# Margin comments on the diffusive high-field energy distribution

**The statement.** Carriers that are heated by a strong uniform field $E$ and cooled by emitting phonons of energy $E_p$ have a distribution whose isotropic part is

$$f_0(W)\propto e^{-W/kT_e},\qquad kT_e=\frac{(qE)^2\,L\,L_p}{3E_p}. \tag{1}$$

Here $W$ is the kinetic energy, $q$ the magnitude of the charge and $k$ Boltzmann's constant. The length $L$ is the mean free path for collisions of all kinds, and $L_p$ is the mean free path for phonon emission. When phonon emission is the sole scattering process, $L=L_p$ and (1) becomes

$$kT_e=\frac{(qEL)^2}{3E_p}.$$

**Beside "carriers in a strong uniform field": the premises.**

1. The carriers are non-degenerate, do not collide with one another, and obey the semiclassical Boltzmann equation in one isotropic parabolic band of mass $m$. Thus $W=p^2/2m$ and $v=p/m$, and the density of states per unit volume satisfies $g(W)\propto\sqrt W\propto v$.
2. The field is uniform and steady, and so is the occupation $f$ of the states, which is taken to be bounded. The force has magnitude $F=qE$. The $z$ axis points along the force, which for electrons is opposite to the field, and $\mu$ is the cosine of the angle between the momentum and that axis. The distribution is axially symmetric, $f=f(W,\mu)$.
3. There are two scattering processes: elastic scattering by uniformly distributed defects, and emission of phonons of a single energy $E_p$. Both follow the golden rule with matrix elements independent of momentum. The lattice is cold enough for the phonon occupation to be set to zero, which removes absorption and stimulated emission.
4. No carrier is created or removed. Impact ionisation and escape from the channel are left out.
5. The field is high in the sense $F\sqrt{LL_p}\gg E_p$, and the energies considered satisfy $W\gg E_p$ and $W\gg FL$.

Angle brackets denote the average over directions, $\langle\,\cdot\,\rangle=\tfrac12\int_{-1}^{1}(\,\cdot\,)\,d\mu$, and a prime denotes $d/dW$. The isotropic part is $f_0=\langle f\rangle$, and the carrier density is $n=\int_0^\infty g f_0\,dW$.

**Beside "constant mean free path": where the constancy comes from.** With a constant matrix element, the golden-rule rate is proportional to the density of final states, and all final directions are equally likely. Because $g\propto v$, each rate is proportional to the speed in the final state. The defect and phonon rates can therefore be written

$$\nu_d=\frac{v(W)}{L_d},\qquad \nu_p=\frac{v(W-E_p)}{L_p}, \tag{2}$$

which defines the constants $L_d$ and $L_p$. We set $v(W-E_p)=0$ for $W<E_p$, where there is no final state for emission. With the total rate $\nu=\nu_d+\nu_p$, the number of collisions per unit path is

$$\frac{\nu}{v}=\frac1{L_d}+\frac1{L_p}\sqrt{1-\frac{E_p}{W}}\;\longrightarrow\;\frac1L\equiv\frac1{L_d}+\frac1{L_p}\qquad(W\gg E_p). \tag{3}$$

Every collision erases the direction of motion, so $L$ is also the length over which momentum relaxes. The ratio

$$r=\frac{L}{L_p}=\frac{L_d}{L_d+L_p}\le 1$$

is the probability that a given collision emits a phonon.

**Beside "the Boltzmann equation": both sides written out.** In a uniform steady state the equation reads $F\,\partial f/\partial p_z=$ gain minus loss. From $W=p^2/2m$ and $\mu=p_z/p$,

$$\frac{\partial W}{\partial p_z}=v\mu,\qquad \frac{\partial\mu}{\partial p_z}=\frac{1-\mu^2}{p}=\frac{v\,(1-\mu^2)}{2W},$$

where the last form uses $pv=2W$.

A state loses carriers at the rate $\nu f$. Elastic collisions spread the carriers of an energy shell evenly over that same shell, giving a gain $\nu_d f_0(W)$.

The gain by emission comes from the shell at $W+E_p$, which holds $g(W+E_p)f_0(W+E_p)\,dW$ carriers per unit volume. By (2) they emit at the rate $v(W)/L_p$, and they land evenly on $g(W)\,dW$ states. Since $g(W+E_p)/g(W)=v(W+E_p)/v(W)$, the gain per state is $v(W+E_p)f_0(W+E_p)/L_p$. Collecting the terms,

$$Fv\left[\mu\frac{\partial f}{\partial W}+\frac{1-\mu^2}{2W}\frac{\partial f}{\partial\mu}\right]=-\nu f+\frac{v}{L_d}f_0(W)+\frac{v(W+E_p)}{L_p}f_0(W+E_p). \tag{4}$$

**Beside "expand in Legendre polynomials": the chain before it is cut.** Write $f=\sum_l f_l(W)P_l(\mu)=f_0+f_1\mu+f_2P_2(\mu)+\dots$ and use the recurrences

$$\mu P_l=\frac{(l+1)P_{l+1}+lP_{l-1}}{2l+1},\qquad (1-\mu^2)\frac{dP_l}{d\mu}=\frac{l(l+1)}{2l+1}\,(P_{l-1}-P_{l+1}).$$

The term $f_lP_l$ then contributes to the square bracket in (4) the amount

$$\frac{l+1}{2l+1}\left(f_l'-\frac{l f_l}{2W}\right)P_{l+1}+\frac{l}{2l+1}\left(f_l'+\frac{(l+1)f_l}{2W}\right)P_{l-1}.$$

The field thus couples each order to its two neighbours. Both gain terms are isotropic and enter the equation for $l=0$ alone. Equating the coefficients of $P_0$, $P_1$ and $P_2$ gives

$$\frac{Fv}{3W}\,(Wf_1)'=\frac{v(W+E_p)f_0(W+E_p)-v(W-E_p)f_0(W)}{L_p}, \tag{5}$$

$$Fv\left[f_0'+\frac25\left(f_2'+\frac{3f_2}{2W}\right)\right]=-\nu f_1, \tag{6}$$

$$Fv\left[\frac23\left(f_1'-\frac{f_1}{2W}\right)+\frac37\left(f_3'+\frac{2f_3}{W}\right)\right]=-\nu f_2. \tag{7}$$

The defect rate has cancelled from (5), because an elastic collision moves no carrier from one energy to another. It remains in (6) and (7) through $\nu$. This difference is the origin of the two lengths in (1).

**Beside "integrate once": why the constant is zero.** In a parabolic band $gv=\gamma W$ with a constant $\gamma$, and more generally $g(W)\,v(u)=\gamma\sqrt{Wu}$. Define

$$h(u)=\sqrt{u(u-E_p)}\;f_0(u)\quad(u\ge E_p),\qquad h(u)=0\quad(u<E_p).$$

Multiplying (5) by $g/\gamma$ gives

$$\frac F3\,(Wf_1)'=\frac{h(W+E_p)-h(W)}{L_p}.$$

The numerator on the right is the derivative of $\int_W^{W+E_p}h\,du$. The equation therefore states that $S'=0$, where

$$S(W)=\gamma\left[\frac F3\,Wf_1-\frac1{L_p}\int_W^{W+E_p}h(u)\,du\right]. \tag{8}$$

The first term equals $g\langle Fv\mu f\rangle$, the net number of carriers per unit volume and time that the field lifts through the energy $W$. The second equals $\int_W^{W+E_p}g\nu_pf_0\,du$, the number that drop through $W$ by emission from the interval of width $E_p$ above it. So $S$ is the net upward flux along the energy axis.

At $W=0$ the first term vanishes because $f_1$ is bounded, and the second vanishes because $h=0$ below $E_p$. The constant flux is therefore zero:

$$\frac F3\,Wf_1=\frac1{L_p}\int_W^{W+E_p}\sqrt{u(u-E_p)}\;f_0(u)\,du. \tag{9}$$

This relation uses premises 1 to 4 and involves no truncation of the Legendre series.

**Beside "two-term approximation": there are two separate steps.** The first concerns direction. Drop $f_2$ from (6) and put $v/\nu=L$ according to (3):

$$f_1=-FL\,f_0'. \tag{10}$$

The second concerns energy. Suppose that $f_0$ changes little over an interval $E_p$. For $W\gg E_p$ the integrand of (9) may then be replaced by $Wf_0(W)$, the integral becomes $E_pWf_0$, and

$$f_1=\frac{3E_p}{FL_p}\,f_0. \tag{11}$$

Eliminating $f_1$ between (10) and (11) leaves a first-order equation with a constant coefficient,

$$f_0'=-\frac{3E_p}{F^2LL_p}\,f_0 .$$

Its solution is $f_0\propto e^{-W/kT_e}$ with $kT_e=F^2LL_p/3E_p$, which is (1). The function $f_0$ is an occupation per state; the number of carriers per unit energy is $gf_0\propto\sqrt W\,e^{-W/kT_e}$.

**Beside "diffusive": what diffuses, and where the 3 comes from.** With the same two steps the flux (8) takes the form of a diffusion term and a drift term along the energy axis:

$$S=-g\,(Df_0'+Rf_0),\qquad D=\frac{F^2vL}{3},\qquad R=\frac{E_pv}{L_p}. \tag{12}$$

Here $R$ is the power that one carrier loses to phonons. The coefficient $D$ can be recovered from a random walk. For $W\gg FL$ a free flight is nearly straight, and a flight of length $\ell$ in the direction $\mu$ changes the energy by $F\ell\mu$, with either sign. Flight lengths are exponentially distributed, so the mean of $\ell^2$ is $2L^2$, while $\langle\mu^2\rangle=\tfrac13$. Half the mean square step, multiplied by the rate $v/L$ of flights, is

$$\frac12\cdot\frac{2F^2L^2}{3}\cdot\frac vL=\frac{F^2vL}{3}=D.$$

The 3 in (1) is thus the average of $\mu^2$ over directions in three dimensions.

Zero flux gives $kT_e=D/R$. Both $D$ and $R$ are proportional to $v$, so their ratio is independent of energy. This cancellation produces the Maxwellian form in a model that contains no collisions between carriers, and $T_e$ is defined by the slope of $\ln f_0$.

**Beside "reduced mean free path": which factor of $L$ is reduced.** Adding defects at fixed $L_p$ multiplies $D$ by $r$ and leaves $R$ unchanged. Equivalently, the mean energy lost per collision is $rE_p$, and (1) can be written in the two forms

$$kT_e=\frac{(qEL)^2}{3\,rE_p}=r\,\frac{(qEL_p)^2}{3E_p}.$$

Elastic scattering therefore lowers $T_e$ by the first power of $r$. Inserting the reduced $L$ into $(qEL)^2/3E_p$ would lower it by $r^2$, because that expression charges one phonon to every collision, including the elastic ones.

**Beside "nearly isotropic": the two steps checked against the solution.** The relative change of $f_0$ over one phonon energy is of order

$$\frac{E_p}{kT_e}=\frac{3E_p^2}{F^2LL_p},$$

which is small by premise 5. This justifies the second step. For the first step, (10) and (11) give the anisotropy

$$s\equiv\frac{f_1}{f_0}=\frac{FL}{kT_e}=\frac{3E_p}{FL_p},\qquad s^2=3r\,\frac{E_p}{kT_e}. \tag{13}$$

Since $r\le1$, the same premise makes $s$ small. The anisotropy falls as the field rises, because the energy $FL$ gained in a flight grows linearly with the field while $kT_e$ grows quadratically. It is also independent of $L_d$.

Each step from $f_l$ to $f_{l+1}$ in the chain brings a factor of order $s$ or $FL/W$, so at leading order $f_3$ drops out of (7). Inserting $f_1=sf_0$ there gives

$$f_2=\frac23\,s^2\left(1+\frac{kT_e}{2W}\right)f_0 .$$

The ratio of the term dropped from (6) to the term kept is then

$$\frac{\tfrac25\left(f_2'+3f_2/2W\right)}{f_0'}=\frac{4}{15}\,s^2\left[1-\frac{kT_e}{W}-\frac{(kT_e)^2}{4W^2}\right]. \tag{14}$$

Because $s\,kT_e=FL$, the three terms are of order $s^2$, $sFL/W$ and $(FL/W)^2$. All three are small under premise 5. Without defects, the field condition of that premise reduces to $qEL\gg E_p$.

**Beside "the tail": its slope with all Legendre orders kept.** Multiply (4) by $L/v$ and let $W\to\infty$. The term with $\partial f/\partial\mu$ carries a factor $1/W$ and drops out, and the ratios $v(W\pm E_p)/v(W)$ tend to 1. The limiting equation is

$$FL\,\mu\,\frac{\partial f}{\partial W}=-f+(1-r)f_0(W)+rf_0(W+E_p). \tag{15}$$

Its coefficients do not depend on $W$, so we seek a solution $f=e^{-W/\theta}\varphi(\mu)$ with a decay energy $\theta>0$. With $\sigma=FL/\theta$,

$$(1-\sigma\mu)\,\varphi(\mu)=\left(1-r+re^{-E_p/\theta}\right)\langle\varphi\rangle .$$

A positive bounded $\varphi$ requires $\sigma<1$. Divide by $1-\sigma\mu$ and average over directions, using $\langle(1-\sigma\mu)^{-1}\rangle=\sigma^{-1}\operatorname{artanh}\sigma$. The factor $\langle\varphi\rangle$ cancels, leaving an equation for $\theta$:

$$\frac{\sigma}{\operatorname{artanh}\sigma}=1-r\left(1-e^{-E_p/\theta}\right). \tag{16}$$

For small $\sigma$ and small $x=E_p/\theta$, the two sides expand to give

$$\frac{\sigma^2}{3}+\frac{4\sigma^4}{45}+\dots=r\left(x-\frac{x^2}{2}+\dots\right).$$

By the definition of $T_e$ in (1), $\sigma^2=3rx\,kT_e/\theta$. Dividing by $rx$ therefore yields

$$\frac{kT_e}{\theta}\left(1+\frac{4\sigma^2}{15}+\dots\right)=1-\frac x2+\dots$$

At leading order $\theta=kT_e$, which recovers (1) without a Legendre expansion. Putting $\sigma^2\approx3rx$ in the correction term gives the next order:

$$\theta=kT_e+\left(\frac12+\frac{4r}{5}\right)E_p+O\!\left(\frac{E_p^2}{kT_e}\right). \tag{17}$$

The term $E_p/2$ comes from the finite size of the phonon step. The term $4rE_p/5$ equals $\tfrac{4}{15}s^2kT_e$, the contribution of $f_2$ found in (14) at large $W$. The exponents $W/kT_e$ and $W/\theta$ differ by about $(\tfrac12+\tfrac45r)\,WE_p/(kT_e)^2$, so the two exponential factors have a ratio close to 1 when $W\ll(kT_e)^2/E_p$.

**Beside "hot": the drift velocity and the power balance.** To form averages, extend (1) down to $W=0$. The weight that this assigns to energies below $W_c=\max(E_p,FL)$ is of order $(W_c/kT_e)^{3/2}$, which tends to zero in the high-field limit. The Maxwellian mean speed is $\bar v=\sqrt{8kT_e/\pi m}$. Since $\langle\mu f\rangle=f_1/3=sf_0/3$, the drift velocity along the force is

$$v_d=\frac1{3n}\int_0^\infty gvf_1\,dW=\frac{E_p\,\bar v}{FL_p}=\sqrt{\frac{8\,rE_p}{3\pi m}}. \tag{18}$$

The middle form says that the power $Fv_d$ supplied to a carrier equals the mean power $E_p\bar v/L_p$ that it gives to phonons. The last form shows that the drift velocity is independent of the field, and that defects reduce it by the factor $\sqrt r$.

**Beside "injection": the population above a barrier.** Let $\Phi$ be the height of the barrier between the channel and a storage layer, measured from the band edge of the channel. In keeping with premise 4, it serves as a threshold for counting carriers and does not drain them. The fraction with $W>\Phi$ is

$$P=\frac{\int_\Phi^\infty\sqrt W\,e^{-W/kT_e}\,dW}{\int_0^\infty\sqrt W\,e^{-W/kT_e}\,dW}.$$

Substituting $W=kT_e\,t^2$ turns this into $(4/\sqrt\pi)\int_{\sqrt y}^\infty t^2e^{-t^2}dt$ with $y=\Phi/kT_e$. One integration by parts gives

$$P=\operatorname{erfc}\sqrt y+2\sqrt{\frac y\pi}\;e^{-y},\qquad y=\frac{3\Phi E_p}{(qE)^2LL_p}. \tag{19}$$

For large $y$ the leading term of $\ln P$ is $-y$, which is proportional to $1/E^2$. The field and the defects enter through the product $E^2L$. A channel with defects therefore reaches the same $P$ as a channel without them when its field is higher by the factor $r^{-1/2}=\sqrt{1+L_p/L_d}$.

**Beside "polysilicon channel": a numerical illustration.** Take a model polysilicon channel in which grain boundaries and other defects are represented by the uniformly distributed elastic scatterers of premise 3. The assumed parameters are a phonon energy $E_p$ of 60 meV, an emission length $L_p$ of 10 nm, a defect length $L_d$ of 5 nm, a band mass of 0.3 times the free-electron mass, and a barrier $\Phi$ of 3 eV. The applied field is 500 kV/cm. All the results belong to this model. The comparison channel has the same parameters with $L_d\to\infty$.

| Quantity | Without defects | With defects |
|---|---|---|
| $L$ from (3), in nm | 10 | 3.33 |
| $r=L/L_p$ | 1 | 0.333 |
| $FL$, in eV | 0.500 | 0.167 |
| $kT_e$ from (1), in eV | 1.39 | 0.463 |
| $E_p/kT_e$ | 0.0432 | 0.130 |
| Anisotropy $s$ from (13) | 0.360 | 0.360 |
| $\theta$ from the root of (16), in eV | 1.46 | 0.506 |
| $\theta$ from the expansion (17), in eV | 1.47 | 0.509 |
| $v_d$ from (18), in cm/s | 1.73 × 10⁷ | 9.98 × 10⁶ |
| $P$ from (19) | 0.229 | 0.00472 |

In both channels the expansion (17) agrees with the root of (16) to within one percent. With defects, $\theta$ exceeds $kT_e$ by 9.3 percent, so that at the barrier $e^{-\Phi/\theta}$ is larger than $e^{-\Phi/kT_e}$ by a factor of 1.7. Charging a phonon to every collision would have given a decay energy of 0.154 eV in place of the 0.463 eV of (1).

The field $E$ is varied in the figure, which compares the root $\theta$ of (16) with the two-term $kT_e$ of (1) at fixed $E_p$ of 60 meV and $L_p$ of 10 nm, both without defects and with an $L_d$ of 5 nm. On the logarithmic axes the two-term results are parallel lines, proportional to $E^2$ and separated by the factor $r$, and in each channel $\theta$ approaches its line from above as the field rises. At the lower fields, where $kT_e$ is comparable to $E_p$ or smaller and premise 5 fails, (1) falls well below the decay energy of the tail.

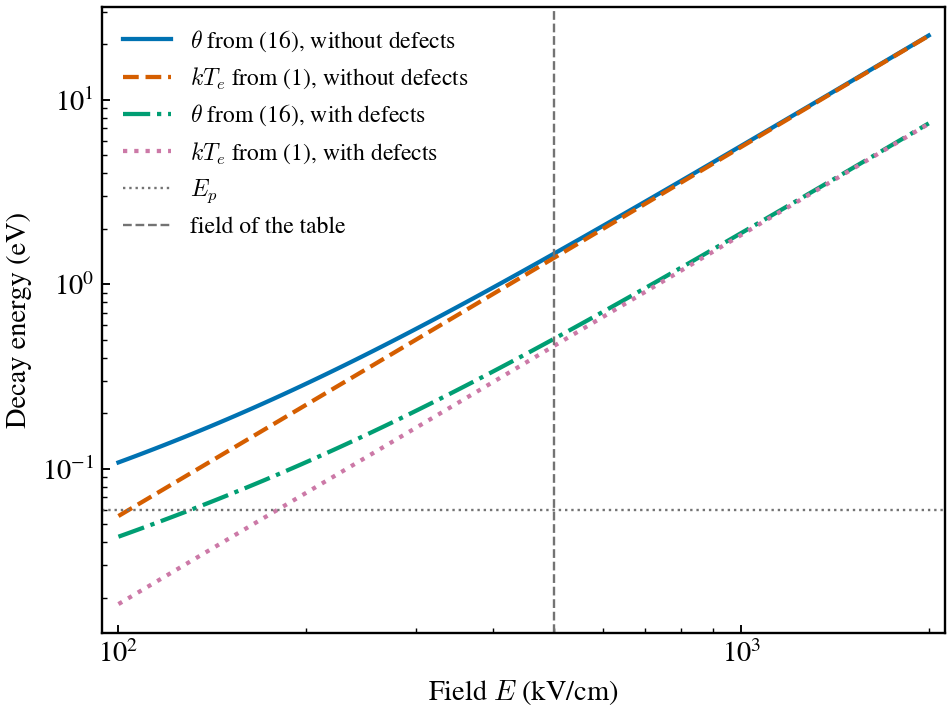

In the two-term result the defects lower $kT_e$ by a factor of 3.0, and they lower the fraction of carriers above the barrier by a factor of 48. To restore that fraction, the field in the model polysilicon channel must be raised from 500 kV/cm to 866 kV/cm.